Acoustic-phonon mobility in a thin body: six problems

Model and conventions

An electron moves freely in the x–y plane of a body of thickness W and area A, between fixed, infinitely high walls at z = 0 and z = W. The potential between the walls is flat and sets the zero of energy. The band is one parabolic valley with mass m in the plane and mass m_z across it. The electron charge is −e, the temperature is T, and k_B is Boltzmann's constant.

The phonons are plane waves of an isotropic elastic continuum with density ρ and longitudinal sound speed s, in thermal equilibrium. The continuum fills the body and its surroundings alike, so the electrons are confined and the phonons are not. A displacement field u shifts the band edge by D ∇·u, where D is the deformation potential. This coupling conserves spin and is the model's one scattering mechanism. The parameters m, m_z, D and ρs² are taken to be independent of W and T.

Problem 1. The electron states

Find the subband energies and the density of states into which an electron can scatter within one subband.

Solution. The wave function is a plane wave with in-plane wave vector k, multiplied by a standing wave that vanishes at both walls:

ψ_n(z) = √(2/W) sin(nπz/W), n = 1, 2, 3, …

The total energy is E = E_n + ε, with

E_n = n²π²ħ²/(2m_z W²), ε = ħ²k²/(2m). (1)

For one spin direction, the number of states per unit area with kinetic energy below ε is πk²/(2π)² = mε/(2πħ²). Its derivative is the density of final states per unit area,

g₀ = m/(2πħ²). (2)

It depends on neither energy nor thickness. Scattering conserves spin, so g₀ enters the scattering rate, while 2g₀ enters the electron density.

Problem 2. The strength of the thermal phonons

Find the squared coupling to a phonon mode of wave vector q, with absorption and emission added together, in the limit of phonon energies small compared with k_BT.

Solution. Transverse waves have ∇·u = 0 and do not couple. A longitudinal mode has frequency ω = sq. In a normalisation volume V, its displacement amplitude is √(ħ/(2ρVω)) times the operator that annihilates or creates a phonon. The divergence supplies a factor of magnitude q. The squared coupling is therefore D²ħq/(2ρVs), multiplied by N_q for absorption and by N_q + 1 for emission, where

N_q = 1/[exp(ħω/k_BT) − 1].

We now adopt two premises. The first is elastic scattering: ħω is dropped from the energy balance. Absorption and emission then lead to the same final states, and their strengths add to give the factor 2N_q + 1. The second is equipartition: this factor is replaced by its leading term for small ħω/k_BT,

2N_q + 1 = coth(ħω/(2k_BT)) → 2k_BT/(ħsq).

The combined squared coupling becomes

|M|² = [D²ħq/(2ρVs)] × 2k_BT/(ħsq) = D²k_BT/(ρs²V). (3)

The wave number has cancelled. Every longitudinal mode couples with the same strength, and the lattice enters through the elastic modulus ρs².

Problem 3. Where the thickness enters

An electron goes from state (n, k) to state (n′, k′). Sum the squared matrix element over all phonon modes that can cause this transition.

Solution. Momentum conservation in the plane fixes the in-plane part of q, up to the sign that distinguishes absorption from emission. The component q_z remains free, and each value carries the form factor

G_nn′(q_z) = ∫ ψ_n(z) ψ_n′(z) exp(iq_z z) dz,

with the integral taken from 0 to W. For the lowest subband, with ξ = q_z W/2, integration gives

|G₁₁|² = [π² sin ξ/(ξ(π² − ξ²))]².

Write V = AL, where L is the length of the phonon box along z. The sum over q_z becomes L/(2π) times an integral. Since |M|² does not depend on q_z, it comes out of that integral, and Parseval's theorem gives what is left:

I_nn′ = (1/2π) ∫ |G_nn′|² dq_z = ∫ ψ_n² ψ_n′² dz.

The last integrand is

(1/W²) [1 − cos(2nπz/W)] [1 − cos(2n′πz/W)].

Each single cosine integrates to zero. The product of the two cosines integrates to W/2 if n = n′ and to zero otherwise. Hence

I_nn = 3/(2W), I_nn′ = 1/W for n ≠ n′. (4)

The summed squared matrix element is |M|² L I_nn′ = D²k_BT I_nn′/(ρs²A).

Because G₁₁ is a function of q_z W, halving the thickness doubles the range of q_z to which the electron couples. By (3), the added modes are as strong as the others, so the sum doubles.

Problem 4. Scattering rate and mobility of the lowest subband

Find the momentum relaxation time τ and the low-field mobility μ₁ when the upper subbands are left out.

Solution. Fermi's golden rule multiplies the summed squared matrix element by 2π/ħ and by the number of final states per unit energy, Ag₀. The rate from subband n into a subband n′ whose edge lies below the electron's energy is

Γ_nn′ = (2π/ħ) [D²k_BT I_nn′/(ρs²)] g₀ = mD²k_BT I_nn′/(ħ³ρs²). (5)

In the linearised Boltzmann equation for elastic scattering, the Pauli blocking factors cancel, and momentum relaxation weights each event with 1 − cos θ, where θ is the deflection angle. The transition probability found here is independent of θ, so cos θ averages to zero. The momentum relaxation rate thus equals the total scattering rate. For ε < E₂ − E₁ = 3E₁ the electron must stay in the lowest subband, and (4) and (5) give

1/τ = 3mD²k_BT/(2Wħ³ρs²). (6)

Now apply a weak field F along x. It changes the Fermi–Dirac distribution f by eτF v_x ∂f/∂ε, where v_x is the electron velocity along the field. The angular average of v_x² is ε/m. Using (6) at all energies, as the one-subband model requires, the sheet conductivity is

σ = (e²τ/m) ∫ 2g₀ ε (−∂f/∂ε) dε,

with ε running from 0 to ∞. Integration by parts turns the integral into ∫ 2g₀ f dε, which is the sheet density n_s. The mobility σ/(en_s) is therefore

μ₁ = eτ/m = 2eħ³ρs²W/(3m²D²k_BT). (7)

This is the W/T law. The factor W comes from the overlap integral, and the factor 1/T from the phonon occupation. Within the one-subband model it holds at any degeneracy, since τ is the same for all energies. The confinement mass m_z does not appear in it.

Problem 5. The thickness range of the law

Include all subbands, assume Boltzmann statistics, and find the factor R by which the mobility differs from (7). Examine thin and thick bodies.

Solution. Define the reduced energies x = E/k_BT and a = E₁/k_BT, so that subband n starts at x = an². For aj² < x < a(j + 1)², there are j subbands open. By (4), an electron in any of them has an overlap 3/(2W) with its own subband and 1/W with each of the other j − 1. The total is (2j + 1)/(2W). Scattering is still isotropic in the plane, so the relaxation time in this interval is 3τ/(2j + 1), with τ from (6).

Each open subband contributes to the conductivity integral of Problem 4 with the weight (x − an²) exp(−x). In the same normalisation the electron density is

Z = Σ exp(−aj²),

where sums over j run from 1 to ∞. Adding the j open subbands, with their relaxation time in units of τ, gives the integrand B_j(x) exp(−x), where

B_j(x) = [3/(2j + 1)] [(x − a) + (x − 4a) + … + (x − aj²)]
= 3jx/(2j + 1) − aj(j + 1)/2.

At the threshold x = aj², the polynomial gains the increment

B_j − B_(j−1) = 3x/(4j² − 1) − aj,

with B₀ = 0. Integrate each increment against exp(−x) from its threshold to infinity, add the results and divide by Z. The mobility is μ = Rμ₁, with

R(a) = (1/Z) Σ [3(1 + aj²)/(4j² − 1) − aj] exp(−aj²). (8)

In a thin body a is large, and the terms j = 1 and j = 2 give

R ≈ 1 − (1/5)(4 + 6a) exp(−3a).

The correction to the W/T law thus vanishes exponentially as the subband spacing 3E₁ grows beyond k_BT.

In a thick body a tends to zero. The series Σ 3/(4j² − 1) telescopes to 3/2, the sum Σ aj exp(−aj²) tends to 1/2, and the remaining part of the numerator vanishes as √a. The numerator therefore tends to 1, while Z approaches √(π/(4a)). Introduce the thermal wavelength

λ = ħ√(2π/(m_z k_BT)),

for which a = πλ²/(4W²). Then R approaches λ/W, and the mobility tends to

μ_∞ = 2eħ³ρs²λ/(3m²D²k_BT). (9)

This limit is independent of W and scales as T^(−3/2). The straight line (7) reaches it at W = λ, so λ is the thickness scale that separates the two regimes.

Problem 6. A 3 nm fully depleted silicon body at 400 K

Take an undoped body between symmetric gates, with its normal along a cube axis and a sheet density n_s = 10¹¹ cm⁻². Set the modulus ρs² of the isotropic continuum equal to C₁₁, the modulus for longitudinal waves along that axis. Use the compiled silicon values C₁₁ = 165.64 GPa (Oses 2018, temperature not stated) and relative permittivity κ = 11.7 (Ioffe Institute, 300 K), both unchanged at the operating temperature.

For the single valley, assume m = 0.2 mₑ, m_z = 0.9 mₑ and D = 10 eV, where mₑ is the free-electron mass. For the phonon energies, assume s = 8000 m/s. The results rest on these assumed parameters and belong to the model body rather than to silicon itself.

(a) Evaluate the energy scales behind the premises.
(b) Find the scattering rate and mobility of the lowest subband.
(c) Include the upper subbands and find the sensitivity to thickness and temperature.

Solution.

(a) The thermal energy is k_BT = 34.5 meV. Equation (1) gives E₁ = 46.4 meV and a spacing E₂ − E₁ = 139 meV, so a = 1.35. The lowest subband holds the fraction exp(−a)/Z of the electrons, which is 98.3 %. The occupation probability of the lowest state is at most n_s/(2g₀k_BT) = 0.035, small compared with 1 as Boltzmann statistics requires.

By symmetry the transverse field vanishes at the centre of the body. By Gauss's law it reaches en_s/(2κε₀) at the faces, with ε₀ the vacuum permittivity. The potential energy therefore varies by at most e²n_sW/(4κε₀) = 1.2 meV across the flat well that we assumed, less than a tenth of E₁.

Integrating |G₁₁|² shows that 92 % of I₁₁ comes from |q_z| ≤ 2π/W. An electron with ε = k_BT has k = 0.425 nm⁻¹ and exchanges an in-plane wave vector of at most 2k. A phonon with both components at these limits has an energy of 11.9 meV, or 0.35 k_BT, which the elastic premise drops. For this phonon, 2N_q + 1 exceeds its equipartition value by 0.99 %.

(b) Equations (6) and (7) give

1/τ = 6.65 × 10¹² s⁻¹,
τ = 0.150 ps,
μ₁ = 1320 cm²/(V s).

(c) Equation (8) gives R = 0.958, so the upper subbands lower the mobility by 4.2 %. The thermal wavelength is λ = 3.93 nm, and the thick-body limit (9) is μ_∞ = 1730 cm²/(V s). Repeating the calculation for other thicknesses at the same temperature gives the following values, with mobilities in cm²/(V s):

W = 2 nm: μ₁ = 882, R = 1.000, μ = 882
W = 3 nm: μ₁ = 1320, R = 0.958, μ = 1270
W = 4 nm: μ₁ = 1760, R = 0.835, μ = 1470
W = 6 nm: μ₁ = 2650, R = 0.607, μ = 1610

For the sensitivities, note that μ is proportional to (W/T) R(a) and that a is proportional to 1/(W²T). With γ = d ln R/d ln a, which by (8) equals 0.145 at W = 3 nm,

∂ ln μ/∂ ln W = 1 − 2γ = 0.71,
∂ ln μ/∂ ln T = −1 − γ = -1.14.

The lowest-subband law has the exponents +1 and −1. To first order, thinning the body by 0.1 nm therefore costs 3.3 % of the mobility according to (7), and 2.4 % with all subbands included. At 3 nm and 400 K, the acoustic-phonon mobility of the model body is 1320 cm²/(V s) from the W/T law and 1270 cm²/(V s) with all subbands.

Compared with the straight line of the W/T law (7), the mobility μ = Rμ₁ with all subbands is nearly the same in the thinnest bodies but falls increasingly short as W grows. The plot shows both against thickness for the model body at 400 K, with m, m_z, D and ρs² held fixed. The straight line crosses the thick-body limit μ_∞ = 1730 cm²/(V s) at W = λ = 3.93 nm, while the full result bends over near this thickness and approaches μ_∞ from below.

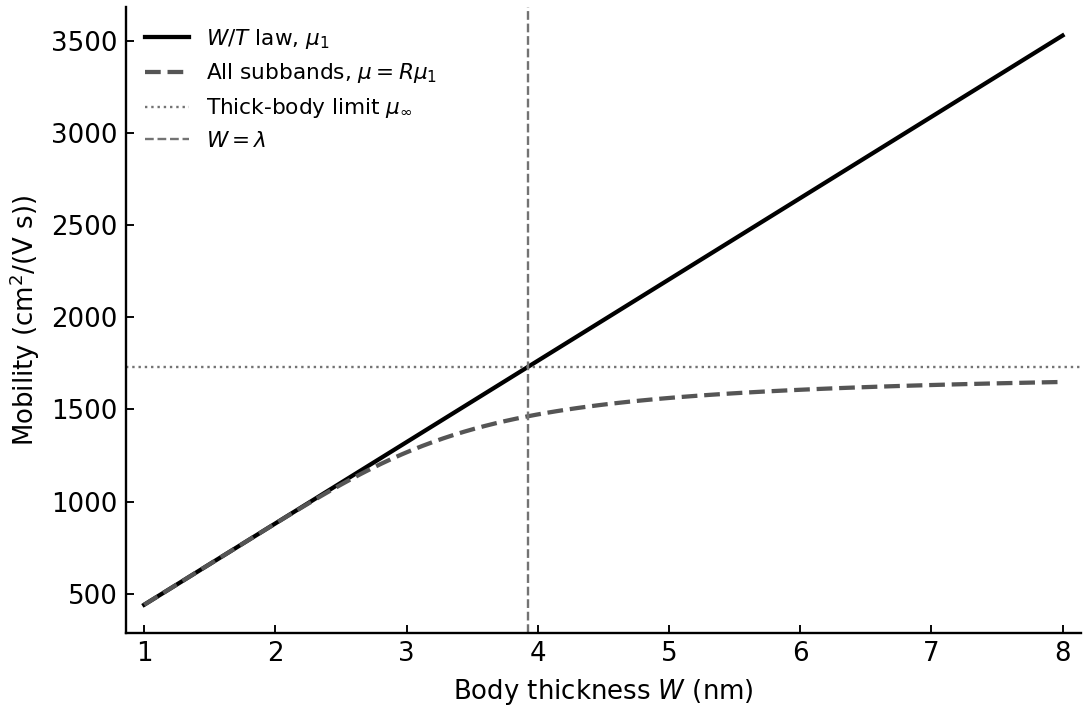

